\section*{Hydrogen regeneration time of a non-evaporable getter}

\subsection*{Statement}

A getter of mass $M$ is held at constant temperature $T$ and pumped by an external pump of constant speed $S$. Its hydrogen content per mass, $q$, is counted as H$_2$ in pressure--volume units at the gas temperature for which $S$ is defined. If the pressure $P$ at the getter and the pump inlet follows Sieverts' law, $P=K(T)\,q^2$, then lowering the content from $q_i$ to $q_f$, with $0<q_f<q_i$, takes
\begin{equation}
t=\frac{M}{S\,K(T)}\left(\frac{1}{q_f}-\frac{1}{q_i}\right).
\label{eq:time}
\end{equation}
The premises are a uniform content, equilibrium between getter and gas, no back-flow from the pump, no other hydrogen source, and no hydrogen inventory in the gas space.

\subsection*{Proof}

The hydrogen leaving the getter equals the pump throughput $SP$:
\begin{equation}
M\frac{dq}{dt}=-SP=-SKq^2 .
\label{eq:balance}
\end{equation}
Division by $-Mq^2$ gives
\begin{equation}
\frac{d}{dt}\left(\frac{1}{q}\right)=\frac{SK}{M},
\end{equation}
and integration from $q_i$ to $q_f$ gives Eq.~(\ref{eq:time}).

\subsection*{Smallest model: one store, one pressure}

The model keeps the other premises but replaces equilibrium by exchange at a finite rate. The store has one content $q$, and the gas has one pressure $P$. The store absorbs hydrogen at the throughput $AP$, where $A$ is a constant exchange speed. It releases hydrogen by pairwise recombination, at a throughput proportional to $q^2$. With the pump closed, the two flows must cancel at $P=Kq^2$, so the release is $AKq^2$. With the pump open, the gas balance is
\begin{equation}
A\left(Kq^2-P\right)=SP
\quad\Rightarrow\quad
P=\frac{A}{A+S}\,Kq^2 .
\label{eq:pressure}
\end{equation}
Inserting this pressure into $M\,dq/dt=-SP$ yields
\begin{equation}
q(t)=\frac{q_i}{1+\kappa q_i t},
\qquad
\kappa=\frac{K}{M}\,\frac{AS}{A+S}.
\label{eq:content}
\end{equation}
Setting $q(t_A)=q_f$ gives the model's regeneration time
\begin{equation}
t_A=\frac{M}{K}\left(\frac1S+\frac1A\right)\left(\frac1{q_f}-\frac1{q_i}\right)
=\left(1+\frac SA\right)t .
\label{eq:model}
\end{equation}

\subsection*{Numbers}

Consider a model zirconium--vanadium--iron cartridge at 450 $^\circ$C with $M=$ 0.2 kg and $S=$ 0.02 m$^3$\,s$^{-1}$. Its content is to fall from $q_i=$ 1000 to $q_f=$ 200 Pa\,m$^3$\,kg$^{-1}$. The assumed Sieverts coefficient is $K=$ 2 × 10⁻⁶ kg$^2$\,Pa$^{-1}$\,m$^{-6}$, and the assumed exchange speed is $A=$ 0.2 m$^3$\,s$^{-1}$.

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value \\
\hline
General statement, $t$ & 20000 s \\
One-store model, $t_A$ & 22000 s \\
Ratio $t_A/t$ & 1.10 \\
Model content left at time $t$ & 216 Pa\,m$^3$\,kg$^{-1}$ \\
\hline
\end{tabular}
\end{center}

\subsection*{Comparison with the general statement}

The model reproduces the dependence on $1/q_f-1/q_i$ exactly at every $A>0$. The speed $S$ is replaced by $AS/(A+S)$, the series combination of pump and exchange. As $A\to\infty$, Eq.~(\ref{eq:pressure}) becomes Sieverts' law and $t_A$ becomes $t$. At finite $A$, pumping for the time $t$ leaves more hydrogen than $q_f$. As $S\to\infty$ at fixed $A$, the time falls to the limit
\begin{equation}
t_A\to\frac{M}{KA}\left(\frac1{q_f}-\frac1{q_i}\right),
\end{equation}
which is set by exchange at the getter.

The model's regeneration time levels off at high pump speed, while that of the general statement keeps falling as $1/S$. Both times are plotted against $S$ for the cartridge above, with $M$, $K$, $q_i$ and $q_f$ unchanged and $A$ fixed at 0.2 m$^3$\,s$^{-1}$. The curves nearly coincide for $S\ll A$; at $S=A$ the model takes twice as long, and beyond it $t_A$ approaches the exchange limit of 2000 s.

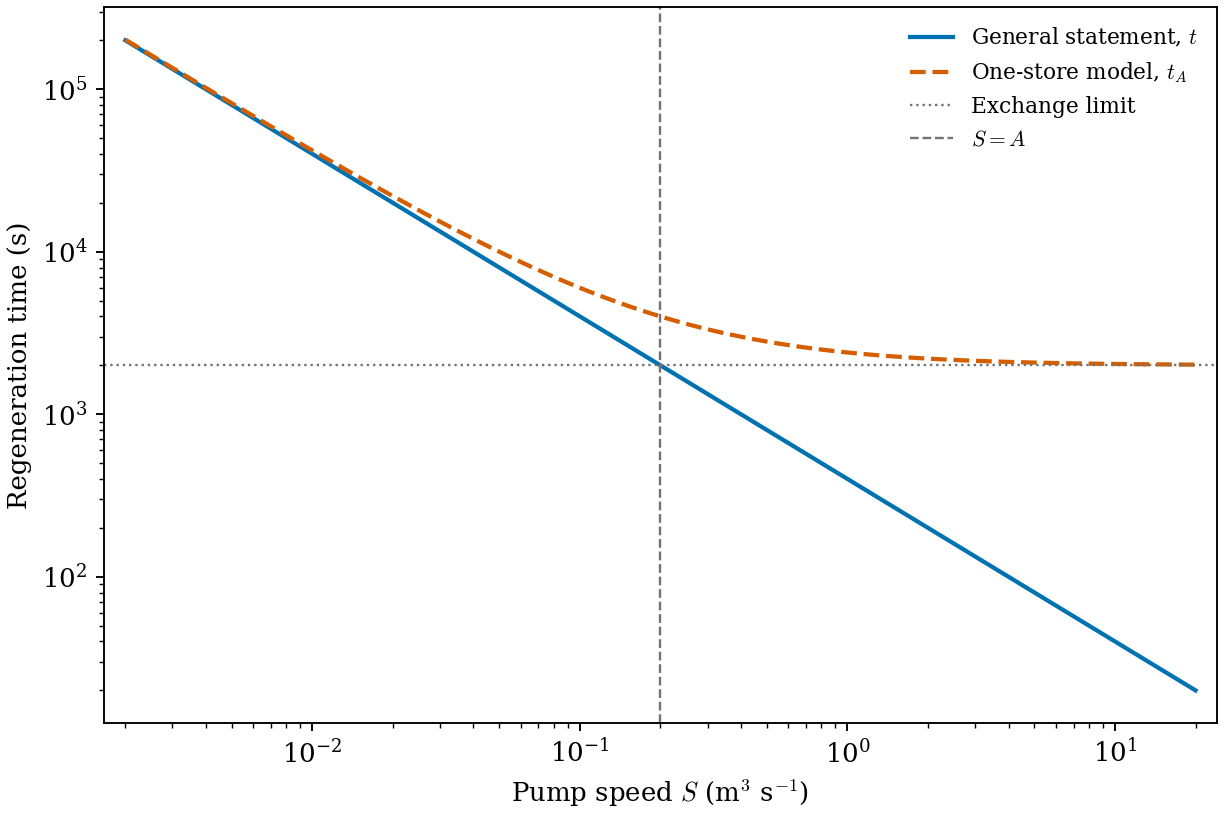

